# Effective recombination velocity of a high-low back-surface junction

A p region of a silicon sensor ends in a more heavily doped p+ layer. The aim is to replace that layer, its junction and its outer surface by one number: the velocity $S_\text{eff}$ at which the p region loses electrons through its back boundary.

## 1. Premises and conventions

The coordinate $x$ points from the p region into the p+ layer. The space-charge region of the junction is collapsed to the plane $x=0$, with edges $0^-$ in the p region and $0^+$ in the p+ layer. The outer surface lies at $x=w$.

Index 1 denotes the p region and index 2 the p+ layer. $N_j$ is the ionised acceptor density, $n_j$ the effective intrinsic density and $u_j$ the excess electron density, meaning the electron density minus its equilibrium value. In the layer, electrons have diffusion coefficient $D_2$, lifetime $\tau_2$ and diffusion length $L_2=\sqrt{D_2\tau_2}$.

The premises are:

1. The state is steady, one-dimensional and at a single temperature $T$.
2. Injection is low, so the hole density is $N_j$ on each side.
3. The p+ layer is uniform, field-free outside the space-charge region and without photogeneration.
4. Both quasi-Fermi levels are flat across the space-charge region, and no net recombination occurs inside it.
5. The outer surface removes electrons at the rate $S\,u_2(w)$ per unit area, with $S\ge 0$.

The electron flux $\Gamma$ is a particle flux, positive towards the outer surface. The wanted quantity is defined at the p-side edge:

$$S_\text{eff}=\frac{\Gamma(0^-)}{u_1(0^-)},\qquad u_1(0^-)\neq 0 .$$

## 2. Crossing the junction

**Predict:** the quasi-Fermi levels are continuous across the junction. Is the excess electron density continuous too?

With quasi-Fermi splitting $\Delta$, the product of electron and hole densities is $n_j^2e^{\Delta/k_BT}$. Dividing by the hole density $N_j$ gives the electron density. Its equilibrium value follows from $\Delta=0$ and is $n_j^2/N_j$. Subtraction yields

$$u_j=\frac{n_j^2}{N_j}\left(e^{\Delta/k_BT}-1\right).$$

By premise 4, $\Delta$ is the same at $0^-$ and $0^+$. The bracket therefore cancels in the ratio:

$$u_2(0^+)=r\,u_1(0^-),\qquad r=\frac{N_1n_2^2}{N_2n_1^2}.$$

The excess density jumps by the factor $r$. Heavier doping $N_2$ lowers $r$, while a larger effective intrinsic density $n_2$ raises it.

The flux does not jump. With no net recombination in the space-charge region, steady-state conservation gives $\Gamma(0^-)=\Gamma(0^+)$. Hence

$$S_\text{eff}=r\,g,\qquad g=\frac{\Gamma(0^+)}{u_2(0^+)} .$$

What remains is $g$, a property of the p+ layer and its outer surface.

## 3. Diffusion inside the layer

**Predict:** which equation does $u_2(x)$ obey, and how many boundary conditions does it need?

The layer is field-free, so the flux is diffusive. The equilibrium density is uniform and drops out of the gradient:

$$\Gamma=-D_2\frac{du_2}{dx}.$$

In steady state the flux falls along $x$ by the net recombination rate, $d\Gamma/dx=-u_2/\tau_2$. Inserting the flux and using $L_2^2=D_2\tau_2$ gives

$$\frac{d^2u_2}{dx^2}=\frac{u_2}{L_2^2}.$$

This linear second-order equation needs two conditions. One is the value $u_2(0^+)$, and the other is the loss at the outer surface. Measuring distance from that surface makes the second condition short, so write the general solution as

$$u_2(x)=A\cosh\frac{w-x}{L_2}+B\sinh\frac{w-x}{L_2}.$$

Its flux is

$$\Gamma(x)=\frac{D_2}{L_2}\left[A\sinh\frac{w-x}{L_2}+B\cosh\frac{w-x}{L_2}\right].$$

**Predict:** what does the outer surface say about $B/A$?

At $x=w$ the density is $A$ and the flux is $D_2B/L_2$. Premise 5 requires $D_2B/L_2=SA$, so

$$B=sA,\qquad s=\frac{SL_2}{D_2}.$$

The pure number $s$ compares the surface velocity with the diffusion velocity $D_2/L_2$.

## 4. The effective velocity

At the inner edge the solution gives

$$u_2(0^+)=A\left[\cosh\frac{w}{L_2}+s\sinh\frac{w}{L_2}\right],$$

$$\Gamma(0^+)=\frac{D_2}{L_2}A\left[\sinh\frac{w}{L_2}+s\cosh\frac{w}{L_2}\right].$$

Divide the second line by the first. The amplitude $A$ cancels, and dividing numerator and denominator by $\cosh(w/L_2)$ leaves

$$g=\frac{D_2}{L_2}\,\frac{s+\tanh(w/L_2)}{1+s\tanh(w/L_2)}.$$

Multiplication by the junction factor $r$ completes the derivation:

$$\boxed{S_\text{eff}=\frac{N_1n_2^2}{N_2n_1^2}\,\frac{D_2}{L_2}\,\frac{s+\tanh(w/L_2)}{1+s\tanh(w/L_2)},\qquad s=\frac{SL_2}{D_2}}$$

The result holds under premises 1 to 5. It does not depend on the size of $u_1(0^-)$, because every relation used after the junction condition is linear in the excess density.

## 5. What good passivation changes

Call the outer surface well passivated when $S<D_2/L_2$, that is, $s<1$.

**Predict:** with such a surface, and with $N_2$ and the other layer parameters held fixed, does a thicker p+ layer lower $S_\text{eff}$?

Differentiate $g$ with respect to $w$. The derivative of the fraction with respect to $t=\tanh(w/L_2)$ is $(1-s^2)/(1+st)^2$, and $dt/dw=1/[L_2\cosh^2(w/L_2)]$. Therefore

$$\frac{dg}{dw}=\frac{D_2}{L_2^2}\,\frac{1-s^2}{\left[\cosh(w/L_2)+s\sinh(w/L_2)\right]^2}.$$

For $s<1$ this is positive, so a thicker layer raises $S_\text{eff}$. The added volume recombines more electrons than the added distance keeps from the surface. For $s>1$ the sign reverses, and for $s=1$ the thickness has no effect.

The curves draw together towards $g=D_2/L_2$ as the layer thickens, from below for $s<1$ and from above for $s>1$. Plotted is $g$ in units of $D_2/L_2$ against $w/L_2$, with $s$ held fixed along each curve.

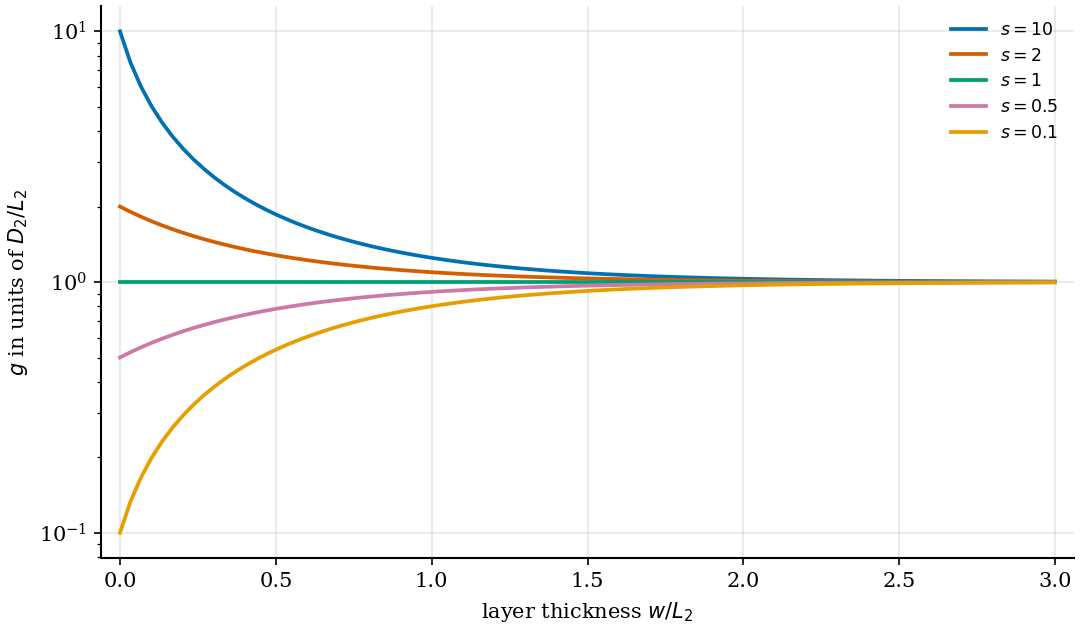

The two ends of the range are $g\to S$ for $w\to0$ and $g\to D_2/L_2$ for $w\to\infty$. A well-passivated layer of finite thickness thus satisfies

$$rS<S_\text{eff}<r\frac{D_2}{L_2}.$$

The loss can also be divided between surface and volume. The surface takes $SA=(D_2/L_2)sA$ out of the total $\Gamma(0^+)$, so its share is

$$f_S=\frac{s}{\sinh(w/L_2)+s\cosh(w/L_2)}.$$

By conservation, the share $1-f_S$ recombines inside the layer.

## 6. Numerical illustration: a gallium-doped p+ layer

Consider a model sensor whose p+ layer is doped with gallium. The ionised gallium density is $N_2$. The layer thickness and both doping densities are given; the other entries are assumed parameters of the model at one common temperature.

| Quantity | Value | Status |
|---|---:|---|
| $N_1$ | 10¹⁵ cm⁻³ | given |
| $N_2$ | 10¹⁹ cm⁻³ | given |
| $w$ | 500 nm | given |
| $n_1$ | 10¹⁰ cm⁻³ | assumed |
| $n_2$ | 2 × 10¹⁰ cm⁻³ | assumed |
| $D_2$ | 5 cm²/s | assumed |
| $\tau_2$ | 2 × 10⁻⁷ s | assumed |
| $S$ | 100 cm/s | assumed |

**Predict:** will more electrons recombine at the outer surface or inside the layer?

First find the diffusion length, $L_2=\sqrt{D_2\tau_2}=$ 10000 nm. The diffusion velocity is then $D_2/L_2=$ 5000 cm/s, and the two pure numbers of the formula are

- $s=$ 0.0200, which is below 1, so the surface is well passivated;
- $w/L_2=$ 0.0500.

The layer and its surface together give $g=$ 349 cm/s. This exceeds $S$, as the derivative in section 5 requires.

The junction factor is $r=$ 4.00 × 10⁻⁴. Multiplying,

$S_\text{eff}=r\,g=$ 0.140 cm/s.

The surface share is $f_S=$ 28.6 %, and the remaining 71.4 % of the electrons entering the layer recombine in its volume. Volume recombination is the larger loss in this model. The p region nevertheless sees a velocity below $S$, because the junction factor reduces the excess density by more than the layer's volume recombination raises $g$ above $S$.